# Dissipation balance and Kolmogorov length in a convecting melt

A melt fills an upright cell of height $H$ between a hot bottom plate at $z=0$ and a cold top plate at $z=H$. Each plate is isothermal, and the bottom is hotter by $\Delta>0$. The side walls are vertical and thermally insulating. All walls are rigid and at rest, with no slip. There is no magnetic field and no rotation.

The velocity is $\mathbf u$, with upward component $w$, and the temperature is $T$. In the Boussinesq approximation, with constant kinematic viscosity $\nu$, thermal diffusivity $\kappa$ and expansion coefficient $\alpha$,

$$\nabla\cdot\mathbf u=0,$$

$$\partial_t\mathbf u+\mathbf u\cdot\nabla\mathbf u=-\nabla p+\nu\nabla^2\mathbf u+g\alpha(T-T_0)\,\mathbf e_z,$$

$$\partial_t T+\mathbf u\cdot\nabla T=\kappa\nabla^2T .$$

Here $p$ is the pressure deviation divided by the reference density, $T_0$ is a constant reference temperature, and $\mathbf e_z$ points upward. Viscous heating is omitted from the temperature equation as part of the model.

An overbar denotes an average over a horizontal cross-section and over a long time. Angle brackets denote an average over the whole volume and over a long time. The flow is statistically steady, and its fields are smooth and bounded. The control parameters are

$$\mathrm{Ra}=\frac{g\alpha\Delta H^3}{\nu\kappa},\qquad \mathrm{Pr}=\frac{\nu}{\kappa}.$$

## Problem 1: From heat flux to convective transport

Show that the mean vertical heat flux is independent of height. Define the Nusselt number $\mathrm{Nu}$ as this flux divided by the conductive flux at rest, and express $\langle wT\rangle$ through $\mathrm{Nu}$.

### Solution

Incompressibility puts the temperature equation in conservation form:

$$\partial_tT+\nabla\cdot(\mathbf uT-\kappa\nabla T)=0.$$

Average this equation over a cross-section and over a time $\tau$. The time derivative contributes the difference between the final and initial area averages of $T$, divided by $\tau$. Since $T$ is bounded, this contribution vanishes as $\tau\to\infty$.

The horizontal part of the divergence becomes a flux through the side wall. That flux is zero because $\mathbf u=0$ there and the wall is insulating. What remains is

$$\frac{d}{dz}\left(\overline{wT}-\kappa\frac{d\overline T}{dz}\right)=0 .$$

Hence the quantity

$$J=\overline{wT}-\kappa\frac{d\overline T}{dz}$$

has the same value at every height. It is the heat flux divided by the volumetric heat capacity. Averaging it over $z$ and using $\overline T(0)-\overline T(H)=\Delta$ gives

$$J=\langle wT\rangle+\frac{\kappa\Delta}{H}.$$

At rest the first term is absent, so the conductive value is $\kappa\Delta/H$. With $\mathrm{Nu}=JH/(\kappa\Delta)$,

$$\boxed{\langle wT\rangle=\frac{\kappa\Delta}{H}(\mathrm{Nu}-1)} .$$

The subtraction of one removes the conductive part of the flux, which does no work on the flow.

The choice of temperature zero does not affect this result. Integrating $\nabla\cdot\mathbf u=0$ over a cross-section gives $d\overline w/dz=0$, and $w=0$ at the bottom plate. Thus $\overline w=0$ at every height, and adding a constant to $T$ leaves $\langle wT\rangle$ unchanged.

## Problem 2: From buoyancy work to dissipation

The local dissipation rate per unit mass is

$$\varepsilon_{\rm loc}=\frac{\nu}{2}\sum_{i,j}(\partial_i u_j+\partial_j u_i)^2 .$$

Show that its mean $\varepsilon=\langle\varepsilon_{\rm loc}\rangle$ equals the mean buoyancy work $g\alpha\langle wT\rangle$.

### Solution

Take the scalar product of the momentum equation with $\mathbf u$. Incompressibility allows the inertial and pressure terms to be written as divergences:

$$\partial_t\frac{|\mathbf u|^2}{2}+\nabla\cdot\left[\mathbf u\left(\frac{|\mathbf u|^2}{2}+p\right)\right]
=\nu\,\mathbf u\cdot\nabla^2\mathbf u+g\alpha w(T-T_0).$$

The viscous term separates into transport and a negative quadratic term:

$$\mathbf u\cdot\nabla^2\mathbf u=\nabla^2\frac{|\mathbf u|^2}{2}-|\nabla\mathbf u|^2,\qquad
|\nabla\mathbf u|^2=\sum_{i,j}(\partial_i u_j)^2 .$$

Now average over volume and time. The time derivative vanishes because the kinetic energy is bounded. The inertial and pressure fluxes vanish because $\mathbf u=0$ on every wall. The viscous transport has the wall flux $\nu\sum_j u_j\,\partial_n u_j$, where $\partial_n$ is the derivative along the wall normal, and this is zero for the same reason. Since $\langle w\rangle=0$, the reference temperature also drops out:

$$\nu\langle|\nabla\mathbf u|^2\rangle=g\alpha\langle wT\rangle .$$

It remains to identify the left side with $\varepsilon$. Expanding the square in the definition gives

$$\varepsilon=\nu\langle|\nabla\mathbf u|^2\rangle+\nu\Big\langle\sum_{i,j}\partial_i u_j\,\partial_j u_i\Big\rangle .$$

By incompressibility,

$$\sum_{i,j}\partial_i u_j\,\partial_j u_i=\sum_{i,j}\partial_i(u_j\,\partial_j u_i).$$

The volume integral of this divergence is a surface integral containing the factor $u_j$, so it vanishes at the no-slip walls. Therefore

$$\boxed{\varepsilon=g\alpha\langle wT\rangle} .$$

Inertia and pressure move kinetic energy within the cell, but they contribute nothing to its volume-averaged budget.

## Problem 3: The balance in dimensionless parameters

Combine the two preceding results and express $\varepsilon$ through $\nu$, $H$, $\mathrm{Ra}$, $\mathrm{Pr}$ and $\mathrm{Nu}$. What does the result imply about the smallest possible value of $\mathrm{Nu}$?

### Solution

Substituting the convective transport into the energy balance gives

$$\varepsilon=\frac{g\alpha\Delta\,\kappa}{H}(\mathrm{Nu}-1).$$

The definition of the Rayleigh number supplies $g\alpha\Delta=\mathrm{Ra}\,\nu\kappa/H^3$. Hence

$$\varepsilon=\frac{\nu\kappa^2}{H^4}\,\mathrm{Ra}\,(\mathrm{Nu}-1).$$

With $\kappa=\nu/\mathrm{Pr}$,

$$\boxed{\varepsilon=\frac{\nu^3}{H^4}\,\frac{\mathrm{Ra}\,(\mathrm{Nu}-1)}{\mathrm{Pr}^2}} .$$

The dissipation rate is a mean of squares, so $\varepsilon\ge0$. For $\mathrm{Ra}>0$ it follows that $\mathrm{Nu}\ge1$.

If $\mathrm{Nu}=1$, then $\langle|\nabla\mathbf u|^2\rangle=0$. A velocity field without gradients is uniform in space, and the no-slip condition makes that uniform value zero. In a steady state this means that the melt is at rest. For a time-dependent flow it means that the long-time mean of the squared velocity gradients is zero.

## Problem 4: The length set by the mean dissipation

Assign to an eddy of size $\ell$ the speed $v_\ell=(\varepsilon\ell)^{1/3}$. Define the Kolmogorov length $\eta$ as the size at which the eddy Reynolds number $v_\ell\ell/\nu$ equals one. Find $\eta$ for $\mathrm{Nu}>1$, and relate it to the local length $\eta_{\rm loc}=(\nu^3/\varepsilon_{\rm loc})^{1/4}$.

### Solution

The eddy Reynolds number is

$$\mathrm{Re}_\ell=\frac{v_\ell\ell}{\nu}=\frac{\varepsilon^{1/3}\ell^{4/3}}{\nu}.$$

It increases with $\ell$ and reaches one at

$$\eta=\left(\frac{\nu^3}{\varepsilon}\right)^{1/4}.$$

In this scale estimate, $\eta$ is the size of the smallest eddy whose Reynolds number is not below one. Inserting the dissipation balance cancels the viscosity:

$$\boxed{\eta=H\left[\frac{\mathrm{Pr}^2}{\mathrm{Ra}\,(\mathrm{Nu}-1)}\right]^{1/4}} .$$

This is the length formed from the mean dissipation. Its relation to the local lengths follows from $\eta_{\rm loc}^{-4}=\varepsilon_{\rm loc}/\nu^3$:

$$\eta=\langle\eta_{\rm loc}^{-4}\rangle^{-1/4}.$$

It differs in general from the arithmetic mean $\langle\eta_{\rm loc}\rangle$. The function $s^{-1/4}$ is convex for $s>0$, so Jensen's inequality gives

$$\langle\eta_{\rm loc}\rangle=\nu^{3/4}\langle\varepsilon_{\rm loc}^{-1/4}\rangle\ge\nu^{3/4}\varepsilon^{-1/4}=\eta ,$$

where an infinite left side is allowed. Wherever the local dissipation exceeds its mean, $\eta_{\rm loc}$ is smaller than $\eta$. The value of $\eta$ is therefore no lower bound on the local lengths.

## Problem 5: A model gallium cell

A model gallium cell operates at a Rayleigh number of 10⁶ and a Nusselt number of 5. Its assumed parameters are a Prandtl number of 0.025, a height of 10 cm and a kinematic viscosity of 3 × 10⁻⁷ m²/s. Find the mean dissipation rate and the Kolmogorov length. Then find the speed and turnover time of an eddy of that size, and the number of cubes of side $\eta$ that fit by volume into $H^3$.

### Solution

Start with the buoyancy work. The thermal diffusivity of the model is $\kappa=\nu/\mathrm{Pr}$, which equals 1.20 × 10⁻⁵ m²/s. The Rayleigh number then fixes the buoyant acceleration scale

$$g\alpha\Delta=\frac{\mathrm{Ra}\,\nu\kappa}{H^3},$$

with the value 0.00360 m/s². Multiplication by $\kappa(\mathrm{Nu}-1)/H$ gives the mean dissipation rate:

**$\varepsilon$ = 1.73 × 10⁻⁶ m²/s³.**

The relative Kolmogorov length needs neither the height nor the viscosity:

$$\frac{\eta}{H}=\left[\frac{\mathrm{Pr}^2}{\mathrm{Ra}\,(\mathrm{Nu}-1)}\right]^{1/4}.$$

Its value is 0.00354, less than one hundredth of the cell height. For the assumed height,

**$\eta$ = 0.354 mm.**

Since $v_\eta\eta/\nu=1$, the eddy speed is $v_\eta=\nu/\eta$ and the turnover time is $t_\eta=\eta/v_\eta=\eta^2/\nu$. The number of cubes is the ratio of volumes, $N=(H/\eta)^3$.

| Quantity | Value in the model |
|---|---|
| Eddy speed $v_\eta$ | 0.849 mm/s |
| Turnover time $t_\eta$ | 0.417 s |
| Volume ratio $N$ | 2.26 × 10⁷ |

The thermal diffusion time across the same length is $\eta^2/\kappa=\mathrm{Pr}\,t_\eta$, or 0.0104 s. It is shorter than the turnover time because $\mathrm{Pr}<1$ in this model.

The assumed Prandtl number enters the length as $\eta\propto\mathrm{Pr}^{1/2}$ at fixed $H$, $\mathrm{Ra}$ and $\mathrm{Nu}$. Doubling it would multiply $\eta$ by $\sqrt2$ and divide $N$ by $2^{3/2}$. Replacing $\mathrm{Nu}-1$ by $\mathrm{Nu}$ would wrongly count conduction as buoyancy work and multiply the calculated length by 0.946.

The calculated length rises steeply as convection weakens, whereas the length with $\mathrm{Nu}$ in place of $\mathrm{Nu}-1$ levels off. The two are plotted against $\mathrm{Nu}-1$ at fixed $\mathrm{Ra}$ = 10⁶, $\mathrm{Pr}$ = 0.025 and $H$ = 10 cm. They lie close together at the model cell, but the replacement fails badly where conduction carries most of the heat.

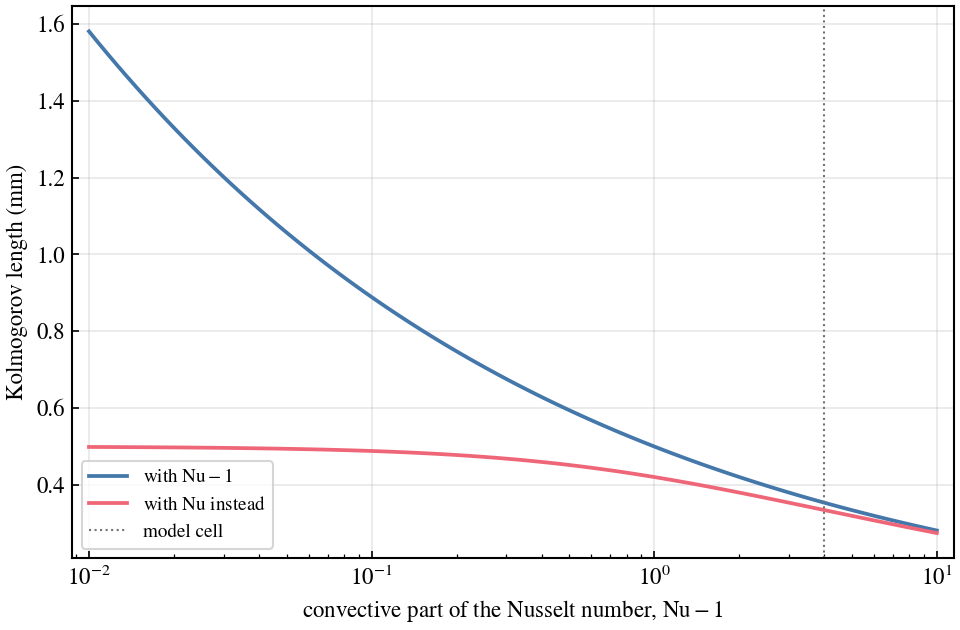

